# Weak-inversion charge of a p-channel MOS structure under body bias

Dear colleague,

The hole charge in weak inversion responds differently to its two controls, the channel contact and the gate. The channel contact shifts the hole quasi-Fermi level directly, while the gate reaches the surface through a capacitive divider. Below I derive the charge and both slopes for your n-type body, then put in numbers for a germanium structure.

## 1. Conventions and premises

The terminals are the gate G, the body B and a p-type contact C to the inversion layer. The voltage $V_{XY}$ is the potential of X minus that of Y. The body is n-type, so I use three quantities that are positive in your operating range:

- $V\equiv V_{BC}$, the reverse bias between body and channel;
- $U\equiv V_{FB}-V_{GB}$, the gate drive beyond flat band;
- $\psi(x)\equiv\phi(\infty)-\phi(x)$, the band bending at depth $x$, where $\phi$ is the electrostatic potential. Its surface value is $\psi_s=\psi(0)$.

All charges and capacitances are per unit area, $q$ is the positive elementary charge, and $\phi_t=k_BT/q$. The premises are:

1. The structure is one-dimensional, with a uniform, fully ionised donor density $N_D$ and semiconductor permittivity $\varepsilon_s$.
2. Carriers obey Boltzmann statistics, and each quasi-Fermi level is constant in depth.
3. The depletion region $0<x<w$ contains no electrons. At its edge $\psi=0$ and $\psi'=0$.
4. The insulator has capacitance $C_{ox}$, the gate is an ideal conductor, and fixed charges enter only through the constant $V_{FB}$.
5. When the total charge is divided into two parts, the holes are treated as a sheet at $x=0$ with no potential drop across it.

Define $\phi_F=\phi_t\ln(N_D/n_i)$, with $n_i$ the intrinsic density. The equilibrium hole density of the body is then
$$\frac{n_i^2}{N_D}=N_D\,e^{-2\phi_F/\phi_t}.$$
Bending the bands by $\psi$ multiplies the hole density by $e^{\psi/\phi_t}$. The reverse bias separates the quasi-Fermi levels and multiplies it by $e^{-V/\phi_t}$. Hence
$$p(\psi)=N_D\exp\!\left(\frac{\psi-2\phi_F-V}{\phi_t}\right).\tag{1}$$

## 2. Total semiconductor charge

In the depletion region the charge density is $q(N_D+p)$. Since $\psi$ has the opposite sign to $\phi$, Poisson's equation reads
$$\psi''=\frac{q}{\varepsilon_s}\,(N_D+p).$$
Multiply by $2\psi'$ and integrate from the depletion edge to the surface:
$$\psi'(0)^2=\frac{2q}{\varepsilon_s}\int_0^{\psi_s}\left[N_D+p(\psi)\right]d\psi .$$
With the surface ratio
$$\xi_s\equiv\frac{p(\psi_s)}{N_D}=\exp\!\left(\frac{\psi_s-2\phi_F-V}{\phi_t}\right),$$
the integral gives
$$\psi'(0)^2=\frac{2qN_D}{\varepsilon_s}\left[\psi_s+\phi_t\xi_s\left(1-e^{-\psi_s/\phi_t}\right)\right].$$
The last exponential comes from the lower limit. I drop it, which changes the hole term by the relative amount $e^{-\psi_s/\phi_t}$.

Gauss's law gives the total positive charge as $Q_C=\varepsilon_s|\psi'(0)|$. With the body factor
$$\gamma=\frac{\sqrt{2q\varepsilon_sN_D}}{C_{ox}},$$
this becomes
$$Q_C=\gamma C_{ox}\sqrt{\psi_s+\phi_t\xi_s}.\tag{2}$$

## 3. Separating the holes from the donors

By premise 5 the full bending $\psi_s$ falls across a region that contains donor charge alone. There $\psi''=qN_D/\varepsilon_s$, so
$$\psi(x)=\psi_s\left(1-\frac{x}{w}\right)^2,\qquad w=\sqrt{\frac{2\varepsilon_s\psi_s}{qN_D}}.$$
The donor charge is $qN_Dw=\gamma C_{ox}\sqrt{\psi_s}$. Subtracting it from (2) gives the inversion charge:
$$Q_I=\gamma C_{ox}\left[\sqrt{\psi_s+\phi_t\xi_s}-\sqrt{\psi_s}\right].\tag{3}$$
For your p-channel structure $Q_I$ is positive.

## 4. The gate equation

The gate carries the charge $-Q_C$ relative to flat band. The potential therefore changes by $-Q_C/C_{ox}$ from the insulator's semiconductor side to the gate, and by $-\psi_s$ from the body to the surface. Adding both to the flat-band voltage gives $V_{GB}=V_{FB}-\psi_s-Q_C/C_{ox}$, or
$$U=\psi_s+\gamma\sqrt{\psi_s+\phi_t\xi_s}.\tag{4}$$

Let $\psi_{sa}$ be the solution with the hole term removed:
$$U=\psi_{sa}+\gamma\sqrt{\psi_{sa}}.$$
This is a quadratic equation for $\sqrt{\psi_{sa}}$. Its positive root gives
$$\psi_{sa}=\left(-\frac{\gamma}{2}+\sqrt{\frac{\gamma^2}{4}+U}\right)^2.\tag{5}$$
The channel bias $V$ does not appear in (5), so $\psi_{sa}$ depends on the gate-body voltage and not on the channel-body voltage. Differentiating the equation for $U$ defines the slope factor
$$n\equiv\frac{dU}{d\psi_{sa}}=1+\frac{\gamma}{2\sqrt{\psi_{sa}}}.\tag{6}$$

## 5. Expansion in the hole density

Let $\xi$ be $\xi_s$ evaluated at $\psi_s=\psi_{sa}$. Weak inversion here means
$$\phi_F+V<\psi_{sa}<2\phi_F+V,$$
with $\xi\ll1$ for the expansion. By (1), the surface hole density is $n_i$ at the lower limit and $N_D$ at the upper one.

Replacing $\psi_s$ by $\psi_{sa}$ inside an exponential needs a justification. Write $\psi_s=\psi_{sa}+\delta$ and subtract the equation for $\psi_{sa}$ from (4):
$$\delta+\gamma\left[\sqrt{\psi_{sa}+\delta+\phi_t\xi_s}-\sqrt{\psi_{sa}}\right]=0,\qquad \xi_s=\xi e^{\delta/\phi_t}.$$
To first order in $\xi$, with $\gamma/(2\sqrt{\psi_{sa}})=n-1$, this is
$$\delta+(n-1)(\delta+\phi_t\xi)=0,\qquad\text{so}\qquad \delta=-\frac{n-1}{n}\,\phi_t\xi .$$
The exponential therefore changes by the factor $1+\delta/\phi_t=1-\frac{n-1}{n}\xi$. Since (3) is already proportional to $\xi$ at leading order, this shift enters $Q_I$ at order $\xi^2$.

At first order we may set $\psi_s=\psi_{sa}$ and expand the root:
$$\sqrt{\psi_{sa}+\phi_t\xi}-\sqrt{\psi_{sa}}=\frac{\phi_t\xi}{2\sqrt{\psi_{sa}}}+O(\xi^2).$$
The weak-inversion charge follows:
$$\boxed{Q_I=(n-1)\,C_{ox}\,\phi_t\exp\!\left(\frac{\psi_{sa}-2\phi_F-V_{BC}}{\phi_t}\right)}\tag{7}$$
Here $(n-1)C_{ox}$ is the depletion capacitance $\varepsilon_s/w$ at the bending $\psi_{sa}$. The charge is this capacitance times $\phi_t$, weighted by the surface hole density relative to the doping.

### The first omitted term

The next order shows how (7) departs from the charge-sheet root. Set $y=\delta+\phi_t\xi_s$ and use
$$\gamma\sqrt{\psi_{sa}+y}=\gamma\sqrt{\psi_{sa}}+(n-1)\left(y-\frac{y^2}{4\psi_{sa}}\right)+O(y^3).$$
Applying this to both roots in (3) gives
$$\frac{Q_I}{C_{ox}}=(n-1)\left[\phi_t\xi_s-\frac{y^2-\delta^2}{4\psi_{sa}}\right]+O(\xi^3).$$
With the first-order $\delta$,
$$y^2-\delta^2=\phi_t\xi\,(\phi_t\xi+2\delta)=\frac{2-n}{n}\,\phi_t^2\xi^2+O(\xi^3).$$
Inserting also $\xi_s=\xi\left(1-\frac{n-1}{n}\xi\right)$ yields
$$\frac{Q_I}{(n-1)C_{ox}\phi_t\xi}=1-\left[\frac{n-1}{n}+\frac{(2-n)\phi_t}{4n\psi_{sa}}\right]\xi+O(\xi^2).\tag{8}$$
The departure is proportional to $\xi$ and vanishes as the surface hole density falls.

## 6. A check without the hole sheet

Premise 5 can be tested by leaving the holes where (1) puts them. Their charge is proportional to $\xi$ at leading order, so it shifts the bending at order $\xi$. By (1) this shift changes the hole charge at order $\xi^2$, and the first-order charge follows from the hole-free profile. With $s=1-x/w$ this profile is $\psi=\psi_{sa}s^2$, and with $a=\psi_{sa}/\phi_t$ the distributed charge is
$$Q_{dist}=q\int_0^w p\,dx=qN_Dw\,\xi\int_0^1e^{-a(1-s^2)}\,ds .$$
Since $qN_Dw=\gamma C_{ox}\sqrt{\psi_{sa}}$, division by (7) gives
$$J\equiv\frac{Q_{dist}}{Q_I}=2a\int_0^1e^{-a(1-s^2)}\,ds .$$
The substitution $t=a(1-s^2)$ turns this into
$$J=\int_0^a\frac{e^{-t}}{\sqrt{1-t/a}}\,dt=1+\frac{1}{2a}+\frac{3}{4a^2}+O(a^{-3}),$$
where Watson's lemma for large $a$ allows the square root to be expanded and each power integrated with $\int_0^\infty t^ke^{-t}dt=k!$.

The sheet and the distributed holes thus agree at leading order in $\phi_t/\psi_{sa}$. The factor $J$ contains no $V_{BC}$, so it leaves the channel-bias slope derived below unchanged.

## 7. The slopes you can measure

**Channel bias at fixed gate-body voltage.** Neither $\psi_{sa}$ nor $n$ depends on $V_{BC}$. The logarithm of (7) therefore gives
$$\left.\frac{\partial\ln Q_I}{\partial V_{BC}}\right|_{V_{GB}}=-\frac{1}{\phi_t}.\tag{9}$$

**Gate voltage at fixed channel-body voltage.** Here $\psi_{sa}$ changes in the exponent and in the prefactor, where $n-1\propto\psi_{sa}^{-1/2}$. With $d\psi_{sa}/dU=1/n$ and $dU=dV_{BG}$,
$$\left.\frac{\partial\ln Q_I}{\partial V_{BG}}\right|_{V_{BC}}=\frac1n\left(\frac{1}{\phi_t}-\frac{1}{2\psi_{sa}}\right).\tag{10}$$
When $\phi_t\ll2\psi_{sa}$, this reduces to $1/(n\phi_t)$. In terms of $V_{GB}=-V_{BG}$ the slope has the opposite sign: a more negative gate attracts more holes.

**Body voltage at fixed gate and channel voltages.** This sweep moves both controls together. Since $V_{BG}=V_{BC}+V_{CG}$ and $V_{CG}$ is fixed, $dV_{BG}=dV_{BC}$. Adding (9) and (10) gives
$$\left.\frac{\partial\ln Q_I}{\partial V_{BC}}\right|_{V_{GC}}=-\frac1n\left(\frac{n-1}{\phi_t}+\frac{1}{2\psi_{sa}}\right).\tag{11}$$
The increased gate-body drive cancels part of the loss caused by the reverse bias. A reported body-bias slope therefore has to name the voltage held fixed: (9) and (11) describe different experiments.

## 8. Germanium at your body bias

Take $T=$ 300 K, an equivalent oxide thickness of 1.5 nm, a reverse body bias $V_{BC}=$ 0.5 V and a gate drive $U=$ 1.2 V beyond flat band. The static relative permittivity of germanium is 16.2 (compiled value, Ioffe Institute). I assume a donor density of 10¹⁸ cm⁻³, an intrinsic density of 2 × 10¹³ cm⁻³ and a reference relative permittivity of 3.9 for the equivalent oxide thickness. The results belong to this model and are not measured properties of germanium.

The steps are:

1. The thermal voltage is $\phi_t=$ 25.9 mV, and $\phi_F=$ 0.280 V.
2. The insulator capacitance is $C_{ox}=$ 0.0230 F m⁻², and the body factor is $\gamma=$ 0.294 V$^{1/2}$.
3. Equation (5) gives $\psi_{sa}=$ 0.918 V. It lies between $\phi_F+V_{BC}=$ 0.780 V and $2\phi_F+V_{BC}=$ 1.06 V, so the bias point is in weak inversion.
4. Equation (6) gives $n=$ 1.154, and the surface hole density relative to the doping is $\xi=$ 0.00419.
5. Equation (7) gives $Q_I=$ 3.83 × 10⁻¹¹ C cm⁻², which is 2.39 × 10⁸ holes per cm².

Solving (4) numerically and inserting the root into (3) gives 0.99942 times this charge. The distributed-hole integral of section 6 gives $J=$ 1.015.

The channel-bias slope (9) corresponds to 59.5 mV per decade of charge. The gate slope (10) corresponds to 69.7 mV per decade, whereas the shorter form $1/(n\phi_t)$ would give 68.7 mV per decade.

For a step of 10 mV, equations (5) and (7) give these charge ratios:

| Voltage increased | Voltage held fixed | New charge / old charge |
|---|---|---|
| $V_{BC}$ | $V_{BG}$ | 0.679 |
| $V_{BG}$ | $V_{BC}$ | 1.39 |
| $V_{BC}$ and $V_{BG}$ together | $V_{GC}$ | 0.945 |

The third ratio is the product of the first two factors taken at the same initial point, because (7) separates into a function of $V_{BG}$ and a function of $V_{BC}$. Raising the body alone therefore reduces your weak-inversion charge less than lowering the channel contact by the same amount at fixed gate-body voltage.

The plot below extends the three charge ratios of the table to larger voltage steps, again from equations (5) and (7), starting at $V_{BC}=$ 0.5 V and $U=$ 1.2 V with the temperature, oxide thickness and doping unchanged. The charge falls steeply when $V_{BC}$ alone increases and rises somewhat less steeply when $V_{BG}$ alone increases. When both increase together at fixed $V_{GC}$, the two effects nearly cancel and only a slow decrease remains.

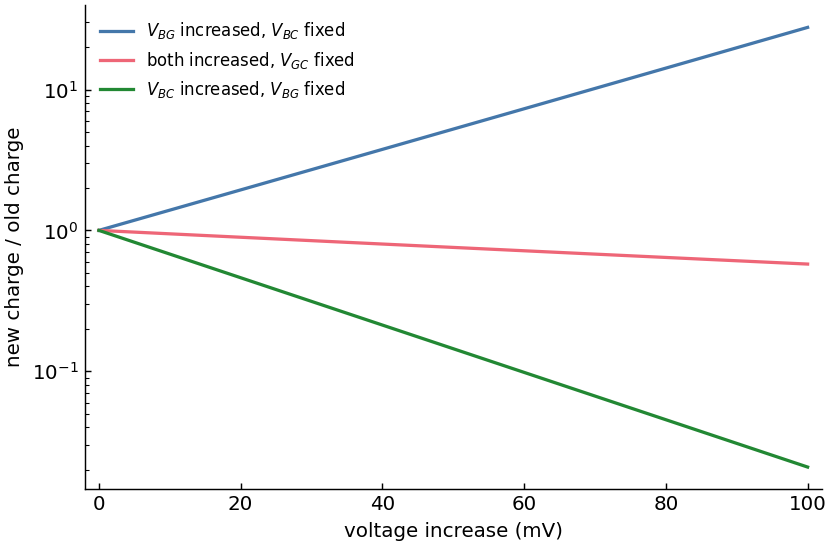

